\section*{Bond shortening in the bond-charge model: the assumption that the whole atom scales}

\subsection*{The model and its result}

The bond-charge model represents a molecule AB by a positive point charge at each nucleus and a compensating negative point charge on the axis between them. Atom $i=A,B$ carries the charge $q_i$ and lies at a distance $s_i$ from the bond charge, so the bond length is $R=s_A+s_B$. The electronegativity of the atom in the bond is defined as $q_i/s_i$, with a constant common to all atoms absorbed into the unit of charge. In the homonuclear molecule, $s_i$ is the covalent radius $r_i$ and the electronegativity is $\chi_i$, so the charge there is $\chi_i r_i$.

Three premises fix the bond AB. The total positive charge is conserved, and the two electronegativities equalise at a common value $\chi$:
\begin{equation}
q_A+q_B=Q\equiv\chi_A r_A+\chi_B r_B,\qquad \frac{q_A}{s_A}=\frac{q_B}{s_B}=\chi .
\end{equation}
Together these give $\chi R=Q$. The third premise, the one examined here, is that the whole radius of an atom scales inversely with its charge:
\begin{equation}\label{eq:scale}
s_i=r_i\,\frac{\chi_i r_i}{q_i}.
\end{equation}
Inserting $q_i=\chi s_i$ gives $s_i=r_i\sqrt{\chi_i/\chi}$. Add the two distances, use $\chi R=Q$, and mark this solution with the subscript 0:
\begin{equation}\label{eq:zero}
\sqrt{\chi_0}=\frac{Q}{r_A\sqrt{\chi_A}+r_B\sqrt{\chi_B}},\qquad
R_0=\frac{\left(r_A\sqrt{\chi_A}+r_B\sqrt{\chi_B}\right)^2}{Q}.
\end{equation}
Expanding the square yields the Ray--Samuels--Parr formula,
\begin{equation}
R_0=r_A+r_B-D,\qquad D=\frac{r_Ar_B\left(\sqrt{\chi_B}-\sqrt{\chi_A}\right)^2}{Q}.
\end{equation}
Label the atoms so that $\Delta\chi=\chi_B-\chi_A>0$. For small $\Delta\chi$ the shortening is quadratic: $D\simeq r_Ar_B(\Delta\chi)^2/[4\chi_A^2(r_A+r_B)]$.

\subsection*{Where the assumption enters}

Equalisation raises $q_A$ and lowers $q_B$ by the same amount $t=\chi_0s_A-\chi_Ar_A\simeq r_Ar_B\Delta\chi/[2(r_A+r_B)]$. Atom A therefore shrinks and atom B swells, each at first order in $\Delta\chi$. At the homonuclear charge, Eq.~\eqref{eq:scale} has the slope $ds_i/dq_i=-1/\chi_i$, whatever the radius. The length change linear in $t$ is then
\begin{equation}
-t\left(\frac{1}{\chi_A}-\frac{1}{\chi_B}\right)=-\frac{t\,\Delta\chi}{\chi_A\chi_B},
\end{equation}
which is of second order in $\Delta\chi$, like the terms in $t^2$. The quadratic law thus rests on a cancellation: to first order, B gains the length that A loses.

\subsection*{The first correction}

Drop the assumption by letting a fraction $f_i$ of each covalent radius, with $0\le f_i<1$, be a rigid core that does not respond to charge:
\begin{equation}\label{eq:core}
s_i=r_i\left[f_i+(1-f_i)\,\frac{\chi_i r_i}{q_i}\right].
\end{equation}
The homonuclear molecules are unchanged. The slope becomes $-(1-f_i)/\chi_i$, so unequal core fractions spoil the cancellation.

With $x_i=s_i/r_i$ and $q_i=\chi s_i$, Eq.~\eqref{eq:core} and the first two premises read
\begin{equation}\label{eq:full}
x_i^2-f_ix_i-(1-f_i)\frac{\chi_i}{\chi}=0,\qquad \chi\,(r_Ax_A+r_Bx_B)=Q .
\end{equation}
Without cores, $x_i$ equals $u_i=\sqrt{\chi_i/\chi_0}$. Put $x_i=u_i+\delta x_i$ and $\chi=\chi_0+\delta\chi$, and keep terms of first order in the $f_i$, with no expansion in $\Delta\chi$:
\begin{equation}
\delta x_i=\frac{f_i}{2}(1-u_i)-\frac{u_i}{2}\,\frac{\delta\chi}{\chi_0}.
\end{equation}
Multiply by $r_i$ and add to obtain the length change $\delta R$. Since $\chi R$ is fixed, $\delta\chi/\chi_0=-\delta R/R_0$, and the last terms sum to $\delta R/2$. Hence
\begin{equation}
\delta R=f_Ar_A(1-u_A)+f_Br_B(1-u_B).
\end{equation}
Substituting $\chi_0$ from Eq.~\eqref{eq:zero} gives
\begin{equation}
\delta R=\frac{r_Ar_B}{Q}\left(\sqrt{\chi_B}-\sqrt{\chi_A}\right)\left(f_A\sqrt{\chi_B}-f_B\sqrt{\chi_A}\right).
\end{equation}
In terms of the mean core fraction $\bar f=(f_A+f_B)/2$ and the mismatch $g=f_A-f_B$, this separates into two parts:
\begin{equation}\label{eq:result}
\delta R=\bar f D+L,\qquad L=\frac{g\,r_Ar_B\,\Delta\chi}{2Q}.
\end{equation}
The first part reduces the quadratic shortening by the fraction $\bar f$. The second, $L$, is linear in small $\Delta\chi$. Unlike a Schomaker--Stevenson term, proportional to $-|\Delta\chi|$, it can take either sign: it lengthens the bond when the less electronegative atom has the larger core fraction, and shortens it in the opposite case.

To this order, $R-r_A-r_B=-(1-\bar f)D+L$. At a given $\bar f$, the shortening turns into a lengthening when $g$ exceeds
\begin{equation}
g^{*}=2(1-\bar f)\,\frac{\sqrt{\chi_B}-\sqrt{\chi_A}}{\sqrt{\chi_B}+\sqrt{\chi_A}}.
\end{equation}

\subsection*{Size in ICl, IBr and BrCl}

Take a model halogen etch gas containing ICl, IBr and BrCl, with the first-named atom as A. The following parameters are assumed round values, so the results belong to the model and not to the real molecules.

\begin{center}
\begin{tabular}{lccc}
\hline
Model atom & $r_i$ (pm) & $\chi_i$ & $f_i$ \\
\hline
Cl & 100 & 3.0 & 0.20 \\
Br & 115 & 2.8 & 0.25 \\
I & 135 & 2.5 & 0.30 \\
\hline
\end{tabular}
\end{center}

In the next table, $R_{\mathrm{num}}$ is the length found by solving Eq.~\eqref{eq:full} numerically for positive $x_i$, without expanding in the core fractions.

\begin{center}
\begin{tabular}{lccc}
\hline
 & ICl & IBr & BrCl \\
\hline
$R_0$ (pm) & 234.52 & 249.80 & 214.94 \\
Shortening $D$ (pm) & 0.482 & 0.200 & 0.064 \\
$\bar fD$ (pm) & 0.121 & 0.055 & 0.014 \\
$L$ (pm) & 0.529 & 0.177 & 0.092 \\
First correction $\delta R$ (pm) & 0.650 & 0.232 & 0.107 \\
$R_{\mathrm{num}}-R_0$ (pm) & 0.731 & 0.263 & 0.119 \\
$\delta R/D$ & 1.35 & 1.16 & 1.67 \\
Mismatch $g$ & 0.100 & 0.050 & 0.050 \\
Threshold $g^{*}$ & 0.068 & 0.041 & 0.027 \\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:result} accounts for between 88\% and 90\% of the numerical change $R_{\mathrm{num}}-R_0$, and $L$ is its larger part in each molecule. The first correction is at most 0.28\% of the bond length, yet it exceeds the shortening $D$ in all three cases. With these core fractions each model bond is longer than $r_A+r_B$, both at first order and in the numerical solution. The lowest threshold is that of model BrCl, where a mismatch of 0.027 between the core fractions cancels the electronegativity shortening at first order.

Over what range of electronegativity can a core mismatch outweigh the shortening? The plot shows $R-r_A-r_B$ against $\chi_B$ for the radii of model ICl and $\chi_A=2.5$, both without cores and with $\bar f=0.25$ and $g=0$ or $g=\pm 0.10$. Without a mismatch the bond shortens quadratically in small $\Delta\chi$; a negative $g$ adds a linear shortening, while the positive $g$ keeps the bond longer than $r_A+r_B$ up to $\chi_B=3.27$ at first order, and somewhat further in the numerical solution.

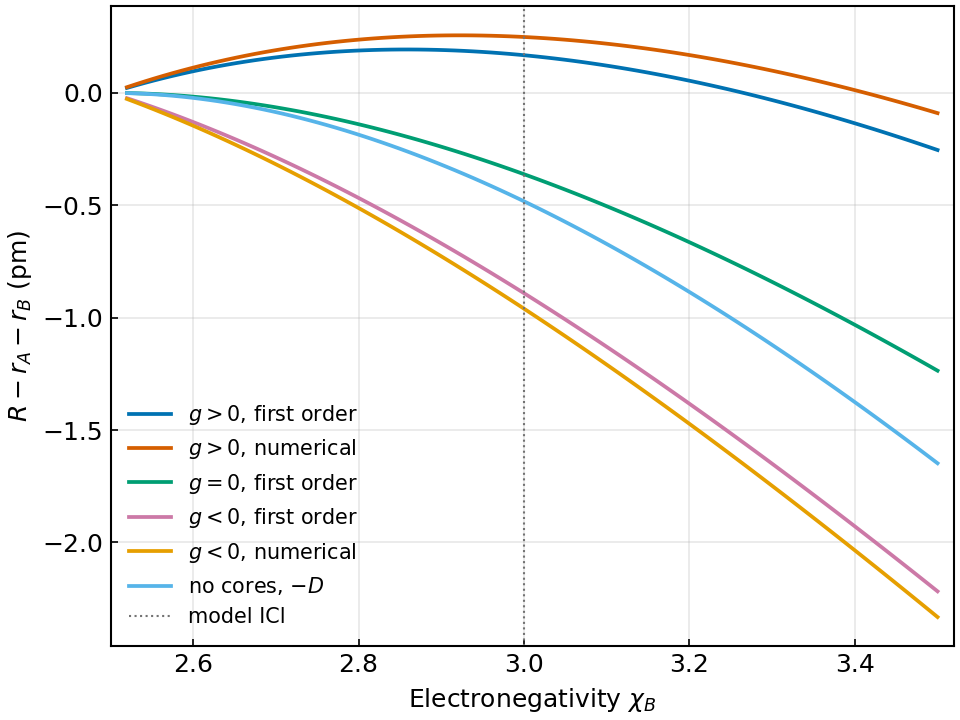

